Dear colleague,

When each of the N transistors on a chip survives k − 1 breakdown spots and fails at the k-th, the probability of chip failure follows by counting from the statistics of the first breakdown. I derive that probability below, then its early-time form with bounds on the error, then the lifetime it implies, and I finish with numbers for a memory chip.

1. Premises

By a spot I mean one local breakdown of a gate dielectric, and I call it soft if the transistor goes on working with it. I use four premises.

(a) The chip has N equal transistors, all under the same stress from the time t = 0, when none has a spot. A spot, once formed, stays.

(b) The gate dielectric of each transistor consists of M equal cells, each of which can hold one spot. The cells break down independently, whether they lie in the same transistor or in different ones, and each has the same probability p(t) of having broken down by the time t. An existing spot thus neither hastens nor delays any other. I take the limit of many small cells, M → ∞, at a fixed mean number of spots.

(c) The mean number of spots on the whole chip, X = NMp, grows as a power of time:

X = (t/τ)^β.   (1)

The constants τ and β are positive and the same for every chip. The mean is taken over all chips, with the count imagined to continue after a chip has failed. The mean number per transistor is

x = X/N = Mp.

(d) A transistor works while it holds fewer than k spots, where k ≥ 1 is a fixed integer. The chip fails when the first of its transistors reaches k spots. There are no spare transistors and no other causes of failure; in particular, the summed leakage of the tolerated spots does not fail the chip.

I write F(t) for the probability that a chip has failed by the time t, which is the expected failed fraction of a batch that you put under stress. All logarithms are natural. The results hold within premises (a) to (d).

2. One transistor

By (b), the number of spots in one transistor is the number of successes in M independent trials, each of probability p = x/M. The probability of i spots is therefore binomial:

M!/[i! (M − i)!] · (x/M)^i · (1 − x/M)^(M − i).

I regroup this into four factors,

(x^i/i!) · [M(M − 1)…(M − i + 1)/M^i] · (1 − x/M)^(−i) · (1 − x/M)^M.

As M → ∞ at fixed x and i, the second and third factors tend to 1 and the fourth tends to e^(−x). What remains is the Poisson law,

Prob(i spots) = e^(−x) x^i/i!.   (2)

By (d), the transistor works if i is one of 0, 1, …, k − 1. These cases exclude one another, so their probabilities add, and the probability that the transistor works is

S(x) = e^(−x) P(x),  with  P(x) = Σ_{i=0}^{k−1} x^i/i!.   (3)

The polynomial P consists of the first k terms of the series of e^x. No term is negative or decreasing for x ≥ 0, and the first term is 1. Hence P does not decrease with x, and

1 ≤ P(x) ≤ e^x.   (4)

3. The chip

Because spots stay, the count in a transistor cannot fall. Survival of the chip through the whole interval from 0 to t is therefore the same event as finding fewer than k spots in every transistor at the time t. Different transistors are made of different cells, so by (b) their counts are independent and their survival probabilities multiply: 1 − F = S^N. Inserting (3) with x = X/N gives the main result,

F = 1 − [ e^(−X/N) Σ_{i=0}^{k−1} (X/N)^i/i! ]^N.   (5)

For k = 1 the sum is 1, the number N cancels, and

F = 1 − exp[−(t/τ)^β].   (6)

This is a Weibull distribution with scale τ and shape parameter β. It tells you what the two constants in (1) mean: they describe the time to the first spot anywhere on the chip. Once you have them from first-breakdown times, (5) gives F for any k with no further parameter.

The same premises can be read as saying that the transistors share the spots at random. The probability that they hold n₁, n₂, …, n_N spots, with total m, is a product of N factors of the form (2). Since Nx = X, this product is

e^(−X) x^m/(n₁! n₂! … n_N!) = [e^(−X) X^m/m!] · [m!/(n₁! n₂! … n_N!) · N^(−m)].   (7)

The second bracket is the multinomial probability of that distribution when each of m spots picks one of the N transistors independently and with equal chance. It sums to 1 over all distributions with total m, so the first bracket is the probability of the total. The number of spots on a chip is thus itself a Poisson variable with mean X, and the spots fall on the transistors at random.

4. Early times

To expand (5) with control of the error, I use the cumulative hazard H = −ln(1 − F), in terms of which F = 1 − e^(−H). From (3) and (5),

H = N [x − ln P(x)].   (8)

Differentiating P turns each term x^i/i! into the term before it and removes the constant. The difference between P and its derivative P′ is therefore the last term of P, namely x^(k−1)/(k − 1)!. This gives

dH/dx = N (P − P′)/P = N x^(k−1)/[(k − 1)! P(x)].   (9)

Since H = 0 at x = 0, integration yields

H = [N/(k − 1)!] ∫₀^x u^(k−1) du/P(u).   (10)

Replacing P(u) by its initial value 1 defines the early-time form of the hazard,

H₀ = N x^k/k! = X^k/(k! N^(k−1)).   (11)

The error of this replacement can be bounded from both sides. Over the range of integration 1 ≤ P(u) ≤ P(x), so

H₀/P(x) ≤ H ≤ H₀.   (12)

A second lower bound follows from (4), which gives 1/P(u) ≥ e^(−u) ≥ 1 − u. The integral of u^(k−1)(1 − u) from 0 to x is x^k/k − x^(k+1)/(k + 1), and therefore

H ≥ H₀ [1 − kx/(k + 1)].   (13)

To pass from H to F, integrate the inequality 1 − v ≤ e^(−v) ≤ 1 over v from 0 to H. The result is H − H²/2 ≤ F ≤ H. On the right I use H ≤ H₀. On the left I use (13) for the linear term and H ≤ H₀ for the quadratic one. Together these give

H₀ [1 − kx/(k + 1) − H₀/2] ≤ F ≤ H₀.   (14)

Hence the early-time law is

F ≈ X^k/(k! N^(k−1)),  for x ≪ 1 and H₀ ≪ 1.   (15)

By (14) it does not underestimate the failure probability, and it exceeds it by no more than the fraction kx/(k + 1) + H₀/2 of its own value.

In terms of X, the first condition in (15) reads X ≪ N and the second X ≪ (k! N^(k−1))^(1/k). For k ≥ 2 both limits grow without bound as N grows, so a large chip can carry many spots and still be at an early time in the sense of (15).

5. The Weibull plot

Inserting (1) into (11) makes H₀ a pure power of time:

H₀ = (t/τₖ)^(kβ),  with  τₖ = τ (k! N^(k−1))^(1/(kβ)).   (16)

By (12), H is close to H₀ as soon as x ≪ 1, whatever the size of H₀. Under this single condition,

F ≈ 1 − exp[−(t/τₖ)^(kβ)].   (17)

The chip lifetime then again follows a Weibull distribution, with the scale τₖ and the shape parameter kβ.

If you plot ln[−ln(1 − F)] against ln t, the local slope is w = d ln H/d ln t. From (1), dx/d ln t = βx, and from (9) and (11), x dH/dx = kH₀/P(x). Therefore

w = kβ H₀/[P(x) H].

The two sides of (12) turn this into

kβ/P(x) ≤ w ≤ kβ.   (18)

While x ≪ 1, so that P(x) is close to 1, the plot of chip failures is k times as steep as the plot of first breakdowns, whose slope is β by (6).

6. Lifetime at a prescribed failure fraction

Let f, with 0 < f < 1, be the fraction of chips that you allow to fail, and put h = −ln(1 − f). I define the lifetime Tₖ by F(Tₖ) = f, or equivalently H = h. By (9), H increases strictly with time, and by (8) it grows without bound, because P is a polynomial. There is thus one such time for each f.

Setting H₀ = h in place of H = h gives an explicit estimate, which I call Lₖ:

Lₖ = τₖ h^(1/(kβ)) = τ (k! N^(k−1) h)^(1/(kβ)).   (19)

To compare the two, let x_f be the value of x at the time Tₖ. At that time H = h, while (16) and (19) give H₀ = h (Tₖ/Lₖ)^(kβ). Inserting both into (12), I find

1 ≤ (Tₖ/Lₖ)^(kβ) ≤ P(x_f).   (20)

So Lₖ is a lower bound on the lifetime, and the ratio Tₖ/Lₖ tends to 1 as x_f → 0. For k = 1 we have P = 1, and the two coincide: T₁ = L₁ = τ h^(1/β).

The gain in lifetime from tolerating k − 1 spots in each transistor is Tₖ/T₁. Dividing (19) by T₁ gives a lower bound on it, which by (20) is close to the gain when x_f ≪ 1:

Lₖ/T₁ = [k! (N/h)^(k−1)]^(1/(kβ)).   (21)

The time τ has cancelled. For k ≥ 2 this bound increases with the number of transistors, and it increases as the allowed failure fraction is lowered.

If you measure first breakdowns on single transistors, their time scale has to be converted to that of the chip. By (2), a single transistor is free of spots with probability e^(−x), and by (1),

x = (t/θ)^β,  with  θ = τ N^(1/β).

Thus θ is the Weibull scale of the first breakdown of one transistor under the same stress, and it does not depend on how many others share the chip. Substituting τ = θ N^(−1/β) into (19) gives

Lₖ = θ (k! h/N)^(1/(kβ)).   (22)

For chips built from more and more of the same transistor, the lifetime estimate falls as N^(−1/(kβ)), compared with N^(−1/β) when the first spot is fatal.

7. One tolerated spot

If each transistor tolerates one spot, the second is fatal, so k = 2 and P(x) = 1 + x. Equations (5), (8) and (11) become

F = 1 − e^(−X) (1 + X/N)^N,
H = N [x − ln(1 + x)],
H₀ = X²/(2N).   (23)

The random sharing in (7) gives a check by direct counting. A chip with m spots survives if they all lie in different transistors. For m ≤ N this has the probability N(N − 1)…(N − m + 1)/N^m, and for m > N it is impossible. Weighting with the Poisson probability of m gives

1 − F = e^(−X) Σ_{m=0}^{N} N!/[m! (N − m)!] · (X/N)^m = e^(−X) (1 + X/N)^N,

where the last step is the binomial theorem. This agrees with (23).

The same count explains H₀. Among m spots there are m(m − 1)/2 pairs, and the Poisson mean of that number is X²/2. The two members of a pair lie in the same transistor with probability 1/N. So X²/(2N) is the mean number of pairs of spots that share a transistor.

A surviving chip has either no spot or one spot in each transistor, with weights in the ratio 1 to x by (2). Given survival, a transistor therefore holds a spot with probability x/(1 + x), and the mean number of soft spots on a working chip is

n_soft = X/(1 + x).   (24)

For k = 2 the bound (20) can also be freed of the unknown x_f. Let y = √(2h/N), which is the value of x at the time L₂. Since x is proportional to t^β, (20) reads 1 ≤ (x_f/y)² ≤ 1 + x_f. The right-hand inequality gives x_f² − y² ≤ y² x_f. Division by x_f + y gives x_f − y ≤ y² x_f/(x_f + y) ≤ y². Hence y ≤ x_f ≤ y(1 + y), or in terms of time,

L₂ ≤ T₂ ≤ L₂ (1 + y)^(1/β).   (25)

8. A memory chip

Take a memory chip with N = 10⁸ transistors, each tolerating one soft spot, so that k = 2. For the first breakdown on the chip at operating stress I assume β = 1.5 and τ = 10⁷ s. These two values are assumed parameters of a model chip, and the numbers below belong to that model. I ask for a service time of 10⁸ s and allow a failed fraction f = 10⁻⁴.

At the end of service, (1) gives a mean of X = 31.6 spots per chip, or x = 3.16 × 10⁻⁷ per transistor. The probability that a chip is still free of spots is e^(−X) = 1.85 × 10⁻¹⁴, and this would be its survival probability if the first spot were fatal. With one spot tolerated, (23) gives the failure probability

F = 4.999986 × 10⁻⁶,

which is below the allowed fraction. The early-time law (15) gives 5.000000 × 10⁻⁶. By (14), the relative difference between the two is at most 2.71 × 10⁻⁶, although X is larger than 1.

The Weibull scale moves from τ to τ₂ = τ (2N)^(1/(2β)) = 5.85 × 10⁹ s. At that time the mean count is X = 1.41 × 10⁴ per chip but x = 1.41 × 10⁻⁴ per transistor. Equation (23) then gives F = 0.63209, and the Weibull form (17) gives 0.63212. By (18), the slope of the Weibull plot lies between 2.9996 and 2β = 3.0000 at all times up to τ₂.

If the first spot were fatal, the allowed fraction would be reached at T₁ = 2.15 × 10⁴ s, before the end of service. With one spot tolerated, (19) gives

L₂ = τ (2Nh)^(1/(2β)) = 2.71 × 10⁸ s,

which is longer than the service time. Here y = 1.41 × 10⁻⁶, so by (25) the lifetime T₂ exceeds L₂ by a fraction of at most 9.4 × 10⁻⁷. At the time L₂ a working chip carries on average 141 soft spots by (24), each in a different transistor. By (21) and (25), tolerating one spot per transistor lengthens the life of this model chip by a factor of about 1.26 × 10⁴.

The curve for one tolerated spot rises twice as steeply as that for a fatal first spot, but it starts so much lower that it reaches the allowed level h only after the service time, whereas the other crosses it long before. You see this in the Weibull plot of the model chip, which shows H = −ln(1 − F) from (6) and (23) against time on logarithmic axes, for N = 10⁸, β = 1.5 and τ = 10⁷ s. The horizontal distance between the two crossings, at T₁ = 2.15 × 10⁴ s and T₂ ≈ 2.71 × 10⁸ s, is the gain in lifetime.

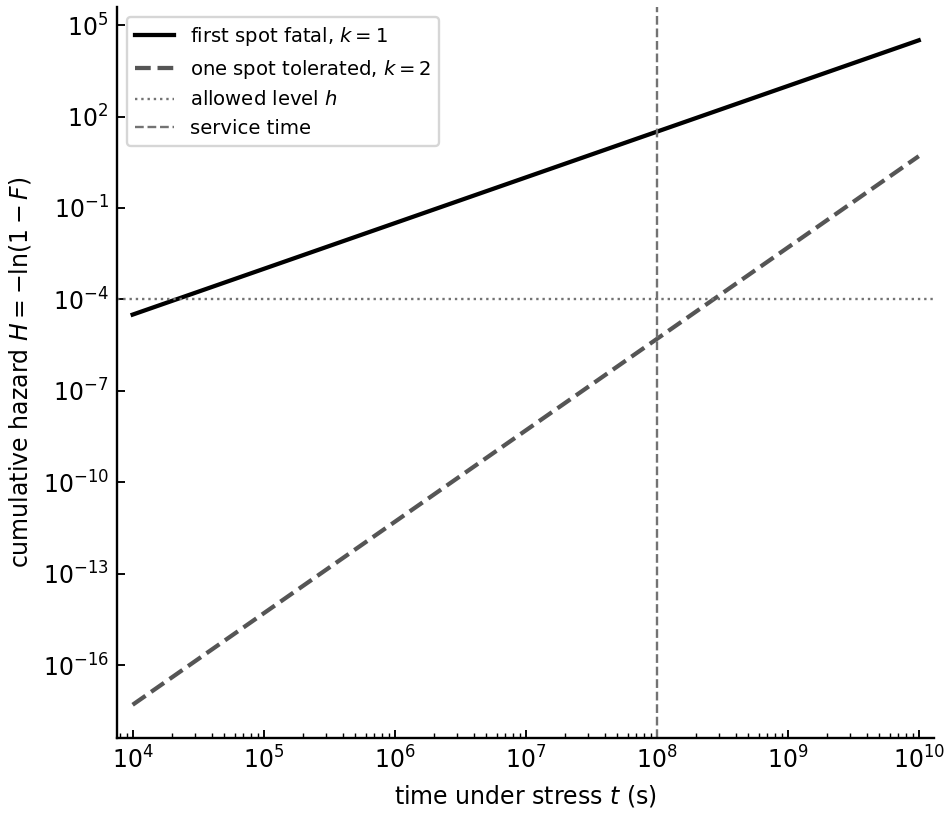

